**At the statement of the result.** Point islands cut a line into gaps of length $y$. Atoms land at a constant rate $F$ per unit length, diffuse with coefficient $D$, and neither desorb nor pass an island. A cluster of $i+1$ atoms, with $i\ge1$, is stable and immobile. We take the adatoms as uncorrelated, so that nuclei form at the rate $Kn^{i+1}$ per unit length, where $n$ is the adatom line density and $K$ a constant. Nucleation is taken to be so slow that $n$ keeps the steady profile set by deposition and diffusion.

Write $m=i+1$ and $\lambda=2i+3$. The result says that a gap splits at a rate proportional to $y^\lambda$, and that the distribution of the scaled gap $z$ rises as $z^m$ and has the leading decay $\exp(-cz^\lambda)$. It rests on one more assumption, which is dropped below: each island is a perfect sink.

**At the boundary condition.** The assumption enters here. In a gap $0<x<y$ the profile obeys $Dn''=-F$. Let an island absorb the current $vn$, where $n$ is the density at its edge and $v$ an attachment velocity. Equating this to the diffusion current gives $n(0)=\ell n'(0)$ and $n(y)=-\ell n'(y)$, with the attachment length $\ell=D/v$. A perfect sink has $\ell=0$. The solution is

$$n(x)=\frac{F}{2D}\,\bigl[x(y-x)+\ell y\bigr].$$

Nuclei therefore appear at $x$ with the rate density

$$w(x|y)=\kappa\,\bigl[x(y-x)+\ell y\bigr]^m,\qquad \kappa=K\left(\frac{F}{2D}\right)^m. \tag{1}$$

**At the power $2i+3$.** Integrating (1) over the gap, with $x=uy$, gives the splitting rate

$$W(y)=\kappa y^\lambda\int_0^1\left[u(1-u)+\frac{\ell}{y}\right]^m du .$$

For $\ell=0$ the integral is the beta function $B_0=B(m+1,m+1)$, and $W_0=\kappa B_0y^\lambda$. The term linear in $\ell/y$ has the coefficient $mB(m,m)=2(2m+1)B_0$. Since $2m+1=\lambda$,

$$W(y)=W_0(y)\left[1+2\lambda\frac{\ell}{y}+O\!\left(\frac{\ell^2}{y^2}\right)\right]. \tag{2}$$

To first order this equals $W_0(y+2\ell)$: the gap splits as if each end lay a distance $\ell$ farther out. For $i=1$ the expansion ends after three terms,

$$\frac{W}{W_0}=1+10\,\frac{\ell}{y}+30\,\frac{\ell^2}{y^2}. \tag{3}$$

**At the word "scaled".** Let $f(y,t)\,dy$ count the gaps per unit length of line at time $t$. Gaps of length $x$ are lost by splitting and gained from longer ones:

$$\frac{\partial f(x,t)}{\partial t}=-W(x)f(x,t)+2\int_x^\infty w(x|y)\,f(y,t)\,dy. \tag{4}$$

The factor 2 counts the two fragments, either of which may have length $x$. For $\ell=0$ we take the line to have forgotten its initial state and to follow the self-similar solution $f=L^{-2}\phi(z)$, where $L(t)$ is the mean gap and $z=y/L$. The moments $\mu_s=\int_0^\infty z^s\phi\,dz$ of this solution have $\mu_0=\mu_1=1$. Substitution in (4) gives $\dot L\propto-L^{\lambda+1}$. Hence $L\propto t^{-1/\lambda}$, and $c=W_0(L)\,t$ is a constant.

For $\ell>0$ the kernel contains a length of its own. We keep $L$ for the mean gap that perfect sinks would give at the same $F$, $D$, $K$ and $t$, and continue to write $z=y/L$ and $\phi=L^2f$. The expansion parameter is

$$\delta=\ell/L\ll1 .$$

It grows as $t^{1/\lambda}$, so the corrections increase during deposition.

**At the rise $z^{i+1}$.** A gap with $x\ll L$ has $W(x)t\ll1$, so the loss term in (4) drops out. Its parents have $y\gg x$, and the bracket in (1), which equals $y(x+\ell)-x^2$, reduces to $y(x+\ell)$. Thus

$$f(x,t)\simeq2\kappa\,(x+\ell)^m\int_0^t dt'\int_0^\infty y^mf(y,t')\,dy .$$

To lowest order in $\delta$ the inner integral is $\mu_mL^{m-1}$, which varies as $t'^{-(m-1)/\lambda}$. The time integral is its final value times $\lambda t/(m+2)$. Using $\kappa tL^\lambda=c/B_0$,

$$\phi\simeq A\,(z+\delta)^m,\qquad A=\frac{2\lambda c\,\mu_m}{(m+2)B_0}. \tag{5}$$

The law $z^{i+1}$ therefore holds in the window $\delta\ll z\ll1$, where the finite $\ell$ raises the perfect-sink distribution by the relative amount $m\delta/z$. For small $z$ this outweighs a change of order $\delta$ in the amplitude. Below $z\approx\delta$ the distribution levels off at $A\delta^m$, because the adatom density beside an island no longer vanishes.

**At the tail.** Try $f\propto\exp[-W(y)t]$, with a time-independent prefactor that varies no faster than a power of $y$. In the gain term of (4) put $y=x+r$. The exponential confines $r$ to about $1/q$, where $q=tW'(x)$ and $qx\simeq\lambda cz^\lambda$. The gain term divided by $f(x,t)$ becomes

$$2\kappa x^m\int_0^\infty(r+\ell)^me^{-qr}\,dr ,$$

which is of order $t^{-1}[\ell/x+1/(qx)]^m$. It vanishes as $z\to\infty$, so the trial form solves (4) in that limit. By (2), the exponent of the tail is

$$W t=cz^\lambda+2\lambda c\,\delta\,z^{\lambda-1}+O(\delta^2z^{\lambda-2}). \tag{6}$$

The leading term is unchanged. The first correction multiplies the exponential by $\exp(-2\lambda c\delta z^{\lambda-1})$. Its share of the exponent falls as $1/z$, while its absolute size grows without bound.

**At the constant $c$.** The sizes of (5) and (6) require $c$ and $\mu_m$, which we find for $i=1$, where $B_0=1/30$. Multiply (4) by $x^s$ and integrate, with $\ell=0$:

$$\frac{1-s}{5}\,\mu_s=c\left[\frac{120}{(s+3)(s+4)(s+5)}-1\right]\mu_{s+5}.$$

Because $(s+3)(s+4)(s+5)-120=(s-1)(s^2+13s+60)$,

$$\frac{\mu_{s+5}}{\mu_s}=\frac{(s+3)(s+4)(s+5)}{5c\,(s^2+13s+60)} .$$

The rule $\Gamma(p+1)=p\,\Gamma(p)$ shows that this is solved by $\mu_s=c^{-s/5}g(s)/g(0)$, where

$$g(s)=\frac{\Gamma\!\left(\frac{s+3}{5}\right)\Gamma\!\left(\frac{s+4}{5}\right)\Gamma\!\left(\frac{s+5}{5}\right)}{\left|\Gamma\!\left(\frac{s+\sigma}{5}\right)\right|^2},\qquad \sigma=\frac{13+\sqrt{-71}}{2}.$$

The recurrence would allow a further factor of period 5 in $s$. However, $\ln\mu_s$ is convex for a positive distribution, and $(\ln g)''\to0$ at large $s$ by Stirling's formula. The logarithm of that factor is then both convex and periodic, hence constant.

The condition $\mu_1=1$ gives $c=[g(1)/g(0)]^5$ = 0.0581. It follows that $\mu_2$ = 1.18 and $A=75c\mu_2$ = 5.14.

**At the size of the correction in a trough.** We model one trough of Au-induced Si(553) as a row of sites with spacing $a$, and its Au nuclei as point islands with $i=1$ assumed. Adatoms hop to each neighbouring site at the rate $\nu$, so $D=\nu a^2$. The last hop onto an island has the same prefactor and an extra barrier $\Delta E$.

For $y\gg a$ the profile is linear across the last spacing, and the last site has the occupancy $a[n(0)+an'(0)]$. Balancing the currents,

$$Dn'(0)=\nu e^{-\Delta E/k_BT}\,a\,[n(0)+an'(0)],\qquad\text{so}\qquad \ell=a\left(e^{\Delta E/k_BT}-1\right).$$

Assume $a$ = 0.4 nm, $\Delta E$ = 0.05 eV, a temperature $T$ = 500 K and $L$ = 40 nm. The following numbers belong to this model and are not measured properties of the surface. The attachment length is 0.877 nm, and $\delta$ = 0.0219.

| Quantity | Factor relative to perfect sinks | Value |
|---|---|---|
| Splitting rate at $z=1$, from (2) | $1+10\delta$ | 1.22 |
| Small-gap law at $z$ = 0.1, from (5) | $(1+\delta/z)^2$ | 1.49 |
| Exponential of the tail at $z$ = 3, from (6) | $\exp(-10c\delta z^4)$ | 0.356 |

An attachment length of 2.19 % of the mean gap thus raises the splitting rate at $z=1$ by 21.9 % in first order. The second-order term of (3) adds 1.44 %. At zero gap the distribution starts from $\phi\simeq$ 0.0025. At $z$ = 3 the tail exponent of 14.1 gains 1.03 in first order and 0.023 in second order.

The plot below shows the small-gap law (5) on logarithmic axes for the model trough, with $i=1$, $A$ = 5.14 and $\delta$ = 0.0219, beside the perfect-sink law $Az^2$. For $z\gg\delta$ the distribution approaches that law from above. Near $z=\delta$ it bends away, and for smaller gaps it levels off at $A\delta^2$ = 0.0025, while the perfect-sink distribution keeps falling.

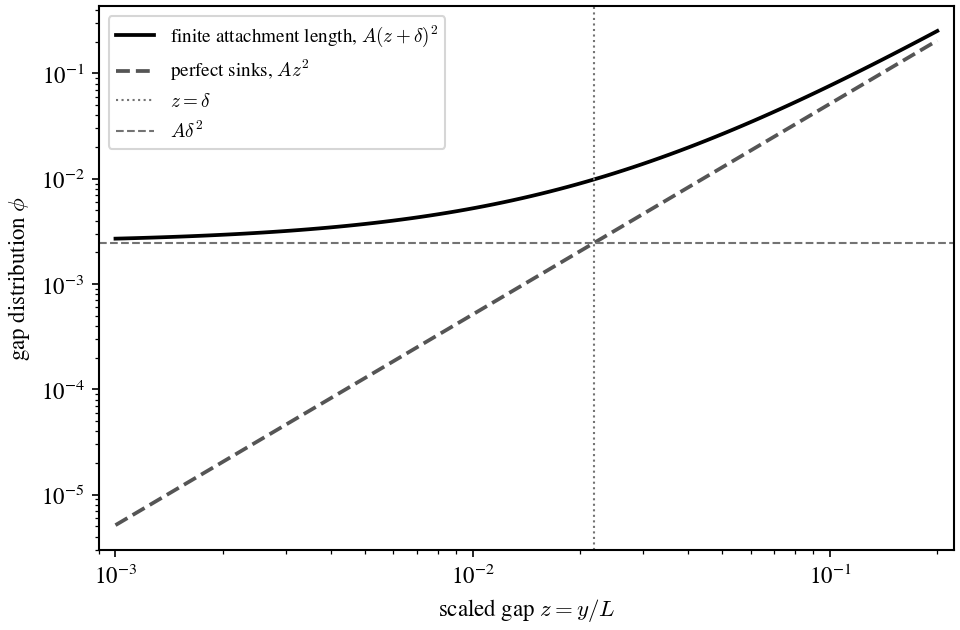

The first-order term in the splitting rate at $z=1$ equals the perfect-sink rate itself when $\delta=1/10$. In the model trough this happens at the extra barrier $\Delta E=k_BT\ln[1+L/(10a)]$ = 0.103 eV.